# Forces and stress as derivatives of the free energy: how smearing shifts an Al(110) layer spacing

## 1. Occupations and entropy

The states $i=(n,\mathbf k)$ have energies $\varepsilon_i$ and fixed weights $w_i$, spin included. The smearing width $\sigma$ is an energy, and $x_i=(\varepsilon_i-\mu)/\sigma$. The chemical potential $\mu$ keeps $N=\sum_i w_i f(x_i)$ fixed.

Take a broadening function $D(x)$ that is even, has unit integral and decays at least exponentially. Define the occupation, the entropy per state and the moments:

$$f(x)=\int_x^\infty D(z)\,dz,\qquad s(x)=\int_x^\infty zD(z)\,dz,\qquad M_n=\int_{-\infty}^\infty x^nD(x)\,dx .$$

Then $f$ and $s$ are **consistent**, meaning

$$s'(x)=x\,f'(x). \tag{1}$$

The dimensionless entropy is $S=\sum_i w_i s(x_i)$. With $E$ the total energy at these occupations, the free energy is $F=E-\sigma S$.

| Scheme | $f(x)$ | $s(x)$ | $M_2$ | $M_4$ |
|---|---|---|---|---|
| Fermi–Dirac (FD) | $1/(1+e^x)$ | $-f\ln f-(1-f)\ln(1-f)$ | $\pi^2/3$ | $7\pi^4/15$ |
| Gaussian | $\tfrac12\operatorname{erfc}x$ | $e^{-x^2}/(2\sqrt\pi)$ | $1/2$ | $3/4$ |
| First-order Methfessel–Paxton (MP) | $\tfrac12\operatorname{erfc}x-xe^{-x^2}/(2\sqrt\pi)$ | $(1-2x^2)e^{-x^2}/(4\sqrt\pi)$ | $0$ | $-3/4$ |

## 2. What the Hellmann–Feynman expression differentiates

Premises:

- The parameter $\lambda$ is a nuclear coordinate $R$ or a strain component $e_{ab}$, and all quantities are differentiable in it.
- The Kohn–Sham orbitals are self-consistent coefficient vectors $c_i$, with $Hc_i=\varepsilon_iOc_i$ and $c_i^\dagger Oc_i=1$. The overlap matrix $O$ may depend on $\lambda$, as in PAW.
- The number of basis functions is fixed. Under strain, plane waves and $\mathbf k$ points keep their reduced coordinates.

With $f_i=f(x_i)$, the Kohn–Sham energy obeys $\partial E/\partial c_i^\dagger=w_if_iHc_i$ and $\partial E/\partial f_i=w_i\varepsilon_i$ (Janak's theorem). The change of the orbitals therefore contributes $\sum_i w_if_i\varepsilon_i\,(dc_i^\dagger Oc_i+c_i^\dagger O\,dc_i)$ to $dE$. By normalisation the bracket equals $-c_i^\dagger(dO)c_i$. The chain rule gives

$$\frac{dE}{d\lambda}=G_\lambda+\sum_i w_i\varepsilon_i\frac{df_i}{d\lambda},\qquad G_\lambda=\left.\frac{\partial E}{\partial\lambda}\right|_{c,f}-\sum_i w_if_i\varepsilon_i\,c_i^\dagger\frac{\partial O}{\partial\lambda}c_i . \tag{2}$$

$G_\lambda$ is the Hellmann–Feynman expression with its overlap term. Insert $\varepsilon_i=\mu+\sigma x_i$ in the occupation term, then use fixed $N$ and (1):

$$\sum_i w_i\varepsilon_i\frac{df_i}{d\lambda}=\mu\frac{dN}{d\lambda}+\sigma\sum_i w_ix_if'(x_i)\frac{dx_i}{d\lambda}=\sigma\frac{dS}{d\lambda}.$$

Hence $G_\lambda=dF/d\lambda$ at fixed $\sigma$. The computed force $\Phi=-G_R$ and the computed stress $\tau_{ab}=G_{e_{ab}}/V$ (cell volume $V$, positive in tension) are

$$\boxed{\;\Phi=-\frac{dF}{dR},\qquad \tau_{ab}=\frac1V\frac{dF}{de_{ab}},\qquad -\frac{dE}{dR}=\Phi-\sigma\frac{dS}{dR}\;} \tag{3}$$

An entropy that violates (1) leaves the remainder $dF/d\lambda-G_\lambda=\sigma\sum_i w_i\,[x_if'(x_i)-s'(x_i)]\,dx_i/d\lambda$.

The same steps apply to a change of $\sigma$, on which $E$ has no explicit dependence. They give $dE=\sigma\,dS$, so at fixed geometry

$$\frac{\partial F}{\partial\sigma}=-S. \tag{4}$$

## 3. Expansion in the width

Further premises:

- The $\mathbf k$ sum is converged to a density of states $g(\varepsilon)$ that does not depend on $\sigma$.
- Near the zero-width Fermi level $\mu_0$, $g$ is positive and smooth in both energy and geometry.
- The width is small compared with the distance from $\mu_0$ to the nearest singularity of $g$.

Let $N_0(\varepsilon)$ count the states below $\varepsilon$. Integration by parts gives

$$N=\int D(x)\,N_0(\mu+\sigma x)\,dx,\qquad S=\int xD(x)\,N_0(\mu+\sigma x)\,dx. \tag{5}$$

Expand in $\sigma$; odd moments vanish. The first integral fixes $\mu=\mu_0-M_2\sigma^2g'/(2g)+O(\sigma^4)$. The second gives $S=M_2\sigma g(\mu)+M_4\sigma^3g''(\mu)/6+\dots$. With $g$ and its energy derivatives taken at $\mu_0$,

$$S=\alpha\sigma+\beta\sigma^3+O(\sigma^5),\qquad \alpha=M_2\,g,\qquad \beta=\frac{M_4g''}{6}-\frac{M_2^2g'^2}{2g}. \tag{6}$$

Integrate (4) from the zero-width energy $E_0$, and use $E=F+\sigma S$:

$$F=E_0-\tfrac12\alpha\sigma^2-\tfrac14\beta\sigma^4+O(\sigma^6),\qquad E=E_0+\tfrac12\alpha\sigma^2+\tfrac34\beta\sigma^4+O(\sigma^6). \tag{7}$$

Define the family of forces $\Phi_\kappa=\Phi-\kappa\sigma\,dS/dR$. The computed force has $\kappa=0$, and $-dE/dR$ has $\kappa=1$. In terms of the zero-width force $\Phi^\circ=-dE_0/dR$,

$$\Phi_\kappa=\Phi^\circ+\left(\tfrac12-\kappa\right)\sigma^2\frac{d\alpha}{dR}+\left(\tfrac14-\kappa\right)\sigma^4\frac{d\beta}{dR}+O(\sigma^6). \tag{8}$$

For $M_2\ne0$ the choice $\kappa=\tfrac12$ removes the $\sigma^2$ term, and the same combination $F+\sigma S/2$ corrects the stress:

$$\Phi^\circ=\Phi-\frac\sigma2\frac{dS}{dR}+O(\sigma^4),\qquad \tau^\circ_{ab}=\tau_{ab}+\frac{\sigma}{2V}\frac{dS}{de_{ab}}+O(\sigma^4).$$

For $M_2=0$ there is no $\sigma^2$ term, and the $\sigma^4$ term is removed by $\kappa=\tfrac14$.

## 4. The question

**Geometry.** The outer layer of a model Al(110) surface moves rigidly along the normal, and $R$ is its distance $d$ from the second layer. Assume an fcc lattice constant $a=$ 0.4 nm, which gives an area $A=a^2/\sqrt2$ per surface atom. Assume that the relaxed spacing at zero width is $d_0=a/(2\sqrt2)=$ 141 pm. Write $V_0=Ad_0$ and $\eta=\delta d/d_0$ with $\delta d=d-d_0$. Positive $\eta$ and positive force point outward.

**Stiffness.** Assume $E_0=\tfrac12CV_0\eta^2$ per surface atom, with $C$ the bulk modulus for uniaxial strain along [110]. In cubic axes this strain is $e_{11}=e_{22}=e_{12}=\eta/2$, so

$$C=\tfrac12(C_{11}+C_{12}+2C_{44}).$$

The compiled room-temperature values for Al listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. They give $C=$ 111.9 GPa and $CV_0=$ 11.2 eV. The spring constant is $K=CV_0/d_0^2=$ 5.59 eV/Å².

**Electrons.** Assume $N=$ 3 free electrons per surface atom in the volume $Ad$:

$$g(\varepsilon)=\frac{3N}{2}\frac{\varepsilon^{1/2}}{\varepsilon_F^{3/2}},\qquad \varepsilon_F(\eta)=\varepsilon_{F0}(1+\eta)^{-\gamma},\qquad \varepsilon_{F0}=\frac{\hbar^2}{2m_e}\left(\frac{3\pi^2N}{V_0}\right)^{2/3}.$$

The free-electron exponent is $\gamma=\tfrac23$. At $\eta=0$, $\varepsilon_{F0}=$ 11.9 eV and $g=3N/(2\varepsilon_{F0})=$ 0.377 eV⁻¹.

The total energy is the band energy $E_b=\sum_iw_if_i\varepsilon_i$ plus the width-independent term $E_0-\tfrac35N\varepsilon_F$. Thus $E=E_0+\Delta E$, with $\Delta E=E_b-\tfrac35N\varepsilon_F$. All numbers below belong to this model.

**Reference case.** Relax $d$ until the computed force vanishes, using FD smearing with $\sigma=$ 0.2 eV. Find $\delta d$. Then predict its sign and size after each of these changes to the reference case:

1. The width is doubled.
2. Gaussian smearing is used at the same width.
3. Gaussian smearing is used at the width $\sigma\sqrt{2\pi^2/3}=$ 0.513 eV.
4. The stiffness is halved.
5. The exponent is replaced by an assumed $\gamma=-\tfrac23$.
6. The relaxation follows $-dE/dd$.
7. The relaxation follows the corrected force $\Phi_{1/2}$.
8. MP smearing is used at the same width.
9. MP smearing is used together with $\Phi_{1/2}$.

## 5. Prediction by reasoning

By (7), smearing lowers $F$ by $\tfrac12M_2g\sigma^2$ at leading order. For $M_2>0$ the layer therefore moves toward the spacing with the larger density of states at the Fermi level. In the model $g\propto(1+\eta)^\gamma$, so the reference shift is **outward**.

For the square-root band, $g'=g/(2\varepsilon_F)$ and $g''=-g/(4\varepsilon_F^2)$. Equation (6) gives

$$\beta_{\rm FD}=-\frac{\pi^4}{30}\frac{g}{\varepsilon_F^2},\qquad \beta_{\rm MP}=\frac{1}{32}\frac{g}{\varepsilon_F^2}.$$

So $\alpha\propto(1+\eta)^\gamma$ and $\beta\propto(1+\eta)^{3\gamma}$. Set $\Phi_\kappa=0$ in (8) with $\Phi^\circ=-K\,\delta d$. With $\alpha$ and $\beta$ taken at $\eta=0$, the leading shift is

$$\eta\simeq\left(\tfrac12-\kappa\right)\frac{\gamma\alpha\sigma^2}{CV_0}. \tag{9}$$

Where (9) vanishes, because $\kappa=\tfrac12$ or $M_2=0$, the leading shift is

$$\eta\simeq\left(\tfrac14-\kappa\right)\frac{3\gamma\beta\sigma^4}{CV_0}. \tag{10}$$

For the reference case (9) predicts $\eta=$ 0.148 %. Each change multiplies this by a factor, in which $t_0=\sigma/\varepsilon_{F0}=$ 0.0167.

1. The shift is quadratic in $\sigma$: outward, factor $4$.
2. The shift is proportional to $M_2$: outward, factor $3/(2\pi^2)$.
3. The product $M_2\sigma^2$ has its reference value: outward, factor $1$.
4. The same smearing force acts on half the spring constant: outward, factor $2$.
5. Now $g$ grows on compression: inward, factor $-1$.
6. The $\sigma^2$ terms of $E$ and $F$ are opposite: inward, factor $-1$.
7. Equation (10) applies, and $\tfrac14-\kappa$ and $\beta_{\rm FD}$ are both negative: outward, factor $3\pi^2t_0^2/20$.
8. Equation (10) applies with $\kappa=0$ and $\beta_{\rm MP}>0$: outward, factor $9t_0^2/(64\pi^2)$.
9. The coefficient $\tfrac14-\kappa$ goes from $\tfrac14$ to $-\tfrac14$: inward, with the magnitude of case 8.

## 6. Calculation without the expansion

Put $t=\sigma/\varepsilon_F$, $y=\mu/\varepsilon_F$ and $v=\max(0,\,y+tx)$. Equation (5) becomes

$$\int Dv^{3/2}dx=1,\qquad S=N\int xDv^{3/2}dx .$$

The first relation fixes $y(t)$. Integration by parts also gives $E_b=\tfrac35N\varepsilon_F\int Dv^{5/2}dx$. Combining this with the first relation and $\int D\,dx=1$,

$$\Delta E=N\varepsilon_F\int D\left(\tfrac35v^{5/2}-v^{3/2}+\tfrac25\right)dx .$$

**Hellmann–Feynman term.** Each level scales with $\varepsilon_F$, so $d\varepsilon_i/d\eta=-\gamma\varepsilon_i/(1+\eta)$. Differentiating $E$ at fixed occupations gives

$$G_\eta=CV_0\,\eta-\frac{\gamma\,\Delta E}{1+\eta}.$$

**Entropy term.** $S$ is a function of $t\propto\sigma(1+\eta)^\gamma$, so $(1+\eta)\,\partial S/\partial\eta=\gamma\sigma\,\partial S/\partial\sigma$. Define $J_n=\int x^nD(x)\,g(\mu+\sigma x)\,dx$. Differentiating (5) at fixed $N$ gives $\partial\mu/\partial\sigma=-J_1/J_0$ and $\partial S/\partial\sigma=J_2-J_1^2/J_0$. Therefore

$$\Phi_\kappa\,d_0=-CV_0\,\eta+\frac{\gamma}{1+\eta}\left[\Delta E-\kappa\sigma^2\left(J_2-\frac{J_1^2}{J_0}\right)\right]. \tag{11}$$

**Layer clamped at $d_0$.** Here the zero-width force vanishes. With the reference smearing, compare (11) with central differences of step 0.001 in $\eta$:

| Quantity | From (11), meV/Å | Central difference, meV/Å |
|---|---|---|
| $\Phi=-dF/dd$ | 11.68 | 11.68 |
| $\Phi_1=-dE/dd$ | −11.67 | −11.67 |

The Hellmann–Feynman force matches the slope of $F$, as (3) requires, while $-dE/dd$ has the opposite sign. Their mean is the corrected force, $\Phi_{1/2}=$ 0.00486 meV/Å.

The normal stress in the clamped layer is $\tau=G_\eta/V_0=-\Phi/A=$ −0.165 GPa. It is compressive, and to leading order it equals $-C$ times the reference shift (9).

**Layer released.** Solve $\Phi_\kappa=0$ in (11) by iteration from the predicted $\eta$.

| Case | Predicted factor | Predicted $\delta d$, pm | Calculated $\delta d$, pm |
|---|---|---|---|
| Reference | 1 | 0.2091 | 0.2089 |
| 1. Double width | 4 | 0.8363 | 0.8333 |
| 2. Gaussian, same width | 0.152 | 0.03178 | 0.03177 |
| 3. Gaussian, same $M_2\sigma^2$ | 1 | 0.2091 | 0.2089 |
| 4. Half stiffness | 2 | 0.4182 | 0.4176 |
| 5. $\gamma=-2/3$ | −1 | −0.2091 | −0.2095 |
| 6. FD, $\kappa=1$ | −1 | −0.2091 | −0.2089 |
| 7. FD, $\kappa=1/2$ | 4.15 × 10⁻⁴ | 8.677 × 10⁻⁵ | 8.703 × 10⁻⁵ |
| 8. MP, $\kappa=0$ | 3.99 × 10⁻⁶ | 8.351 × 10⁻⁷ | 8.353 × 10⁻⁷ |
| 9. MP, $\kappa=1/2$ | −3.99 × 10⁻⁶ | −8.351 × 10⁻⁷ | −8.356 × 10⁻⁷ |

Every predicted sign is confirmed, and every predicted size holds to within 1 %.

Two mirror-image parabolas describe the FD shift as a function of the width: the layer moves outward under the computed force $\Phi$ and inward under $-dE/dd$, while the corrected force $\Phi_{1/2}$ leaves a shift too small to see on this scale. The curves are the predictions (9) and (10) at $\gamma=\tfrac23$ and $CV_0=$ 11.2 eV, and the points are the calculated shifts for the reference case and cases 1, 2, 3, 6 and 7. The Gaussian parabola is flatter and needs $\sigma=$ 0.513 eV to reach the shift that FD smearing gives at 0.2 eV.

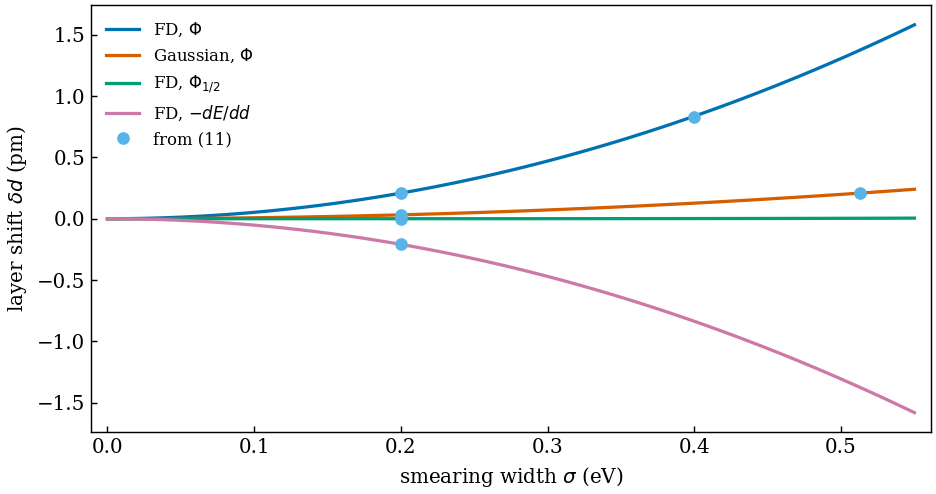

## 7. Consequences

**Departure from the quadratic law.** Insert $\Delta E$ from (7) into (11) with $\kappa=0$. To next order, the relative deviation from (9) is

$$(\gamma-1)\,\eta+\frac{3\beta\sigma^2}{2\alpha}.$$

For FD smearing with $\gamma=\tfrac23$ both terms are negative and grow as $\sigma^2$. In case 1 they sum to −0.36 %, against a calculated −0.36 %. Doubling the width accordingly multiplies the shift by 3.989, less than 4.

**Width for a given tolerance.** For $M_2>0$ and the computed force, (9) keeps $|\eta|$ below $\eta_{\max}$ at leading order if

$$\sigma\le\sqrt{\frac{2CV_0\,\eta_{\max}}{|\gamma|M_2\,g}} .$$

For $\eta_{\max}=$ 0.1 % the model allows 0.164 eV with FD smearing and 0.422 eV with Gaussian smearing. The two widths have the same $M_2\sigma^2$ and give the same leading shift of the layer.